# Temme's expansion: the large-$a$ assumption and its first correction

For $a,x>0$ let $Q(a,x)=\Gamma(a)^{-1}\int_x^\infty t^{a-1}e^{-t}\,dt$. Define

$$\lambda=\frac xa,\qquad \frac{\eta^2}{2}=\lambda-1-\ln\lambda,\qquad P=\frac{e^{-a\eta^2/2}}{\sqrt{2\pi a}},$$

with $\eta$ taking the sign of $\lambda-1$. The leading form of Temme's expansion,

$$Q_0=\tfrac12\operatorname{erfc}\big(\eta\sqrt{a/2}\big)+Pc_0,\qquad c_0=\frac1{\lambda-1}-\frac1\eta,$$

assumes that $a$ is large enough to drop terms of order $1/a$ beside $c_0$.

## Where the assumption enters

Define $S$ and $\Gamma^*$ by

$$Q=\tfrac12\operatorname{erfc}\big(\eta\sqrt{a/2}\big)+PS,\qquad \Gamma(a)=\sqrt{2\pi/a}\;a^ae^{-a}\,\Gamma^*.$$

Let a prime denote $d/d\eta$ at fixed $a$. The definition of $\eta$ gives $\lambda'=\lambda f$ with $f=\eta/(\lambda-1)$, so the integral gives $Q'=-aPf/\Gamma^*$. The erfc term has derivative $-aP$, and $P'=-a\eta P$. Hence

$$\eta S-\frac{S'}{a}=\frac{f}{\Gamma^*}-1.$$

The assumption enters this equation twice: we drop $S'/a$, and we replace $\Gamma^*$ by its limit 1. What remains is $S=(f-1)/\eta=c_0$.

## The first correction

By Temme's theorem, $S=c_0+c_1/a+O(a^{-2})$ as $a\to\infty$, uniformly in real $\eta$, and the expansion may be differentiated term by term. Stirling's series gives $1/\Gamma^*=1-1/(12a)+O(a^{-2})$. The terms of order $1/a$ then require

$$\eta c_1=c_0'-\frac f{12}.$$

Since $c_0'=1/\eta^2-\eta\lambda/(\lambda-1)^3$,

$$c_1=\frac1{\eta^3}-\frac{\lambda}{(\lambda-1)^3}-\frac1{12(\lambda-1)},\qquad Q_1=Q_0+\frac{Pc_1}{a}.$$

We call $\delta=Q_1/Q_0-1$ the relative correction.

**At $\lambda=1$.** Inverting the definition of $\eta$ gives

$$\lambda-1=\eta+\frac{\eta^2}{3}+\frac{\eta^3}{36}-\frac{\eta^4}{270}+O(\eta^5).$$

The poles cancel, leaving $c_0\to-1/3$ and $c_1\to-1/540$, so

$$Q(a,a)=\frac12-\frac1{\sqrt{2\pi a}}\left[\frac13+\frac1{540a}+O(a^{-2})\right].$$

**For $\lambda\to\infty$ at fixed $a$.** The erfc term equals $P[1/\eta+O(\eta^{-3})]$, and $\eta^2\sim2\lambda$ implies $\lambda/\eta^3\to0$. Therefore $Q_0\sim P/(\lambda-1)$ and $(\lambda-1)c_1\to-1/12$. It follows that $\delta\to-1/(12a)$, the Stirling term.

## Size for C₂H₆ above a threshold

Model C₂H₆ as a nonlinear eight-atom molecule with $s=3\cdot8-6=18$ classical harmonic oscillators in canonical equilibrium at temperature $T$. The phase-space volume below vibrational energy $E$ is proportional to $E^s$, so the energy distribution is proportional to $E^{s-1}e^{-E/k_BT}$. The fraction of molecules above a threshold $E_0$ is thus $Q(s,x)$ with $x=E_0/k_BT$. Repeated integration by parts gives a finite sum to compare with:

$$Q(s,x)=e^{-x}\sum_{k=0}^{s-1}\frac{x^k}{k!}.$$

Here $a=s$, and $\lambda$ is the threshold divided by the mean energy $sk_BT$. For an assumed threshold of 3.5 eV, the model gives:

| $T$ (K) | $\lambda$ | Fraction $Q$ | Correction $\delta$ | $Q/Q_0-1$ | $Q/Q_1-1$ |
|---|---|---|---|---|---|
| 500 | 4.51 | 5.45 × 10⁻¹⁸ | −6.76 × 10⁻⁴ | −6.62 × 10⁻⁴ | 1.3 × 10⁻⁵ |
| 1000 | 2.26 | 2.41 × 10⁻⁵ | −2.59 × 10⁻⁴ | −2.50 × 10⁻⁴ | 9.5 × 10⁻⁶ |
| 1500 | 1.50 | 0.0265 | −1.03 × 10⁻⁴ | −9.68 × 10⁻⁵ | 6.1 × 10⁻⁶ |
| 2000 | 1.13 | 0.274 | −3.73 × 10⁻⁵ | −3.37 × 10⁻⁵ | 3.6 × 10⁻⁶ |

At all four temperatures the correction lowers the estimated fraction by less than one part in a thousand, and including it reduces the error by more than a factor of five.

The size of the correction, $|\delta|$, closely follows the error of the leading form, $|Q/Q_0-1|$, and both grow as the temperature falls and the threshold moves into the tail of the distribution. The error left after the correction, $|Q/Q_1-1|$, stays well below them over the whole range. All three are plotted against $T$ on a logarithmic vertical axis, for $s=18$ and $E_0=3.5$ eV.

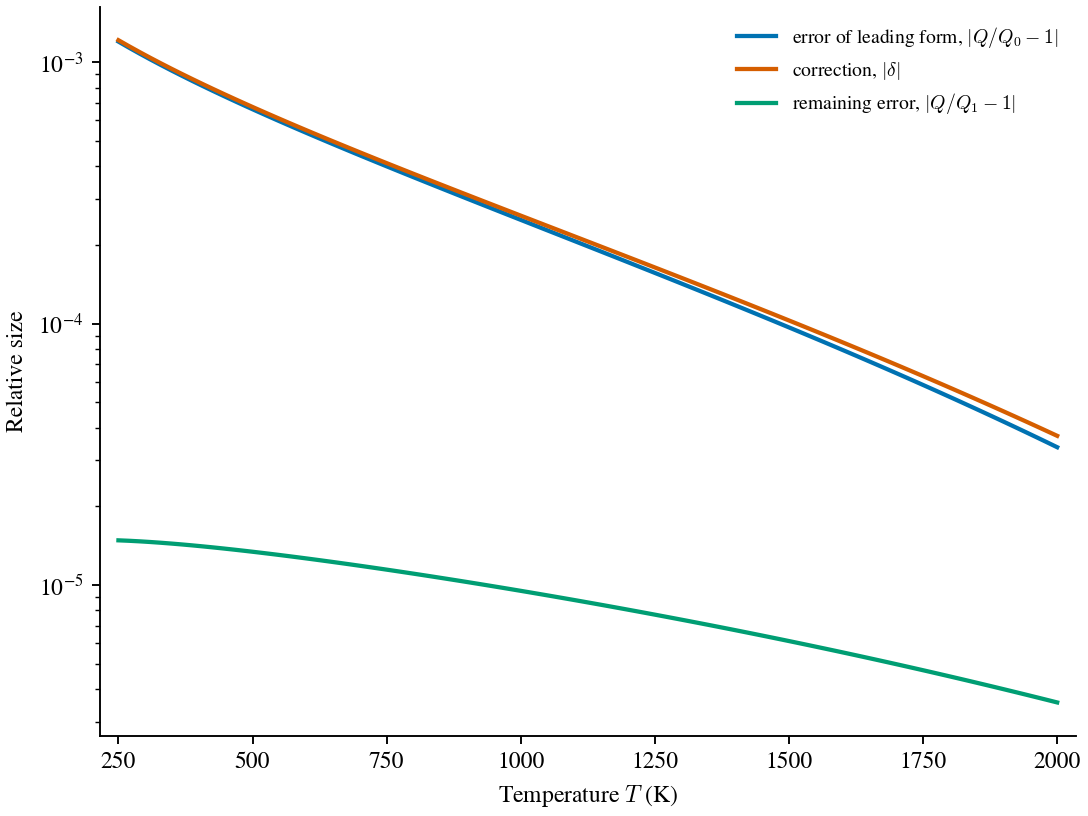

With the threshold at the mean energy ($\lambda=1$), the leading form gives a fraction of 0.4687 and $\delta$ is −2.06 × 10⁻⁵. In the model's limit $T\to0$, where $\lambda\to\infty$, $\delta$ tends to $-1/(12s)$, or −0.463 %.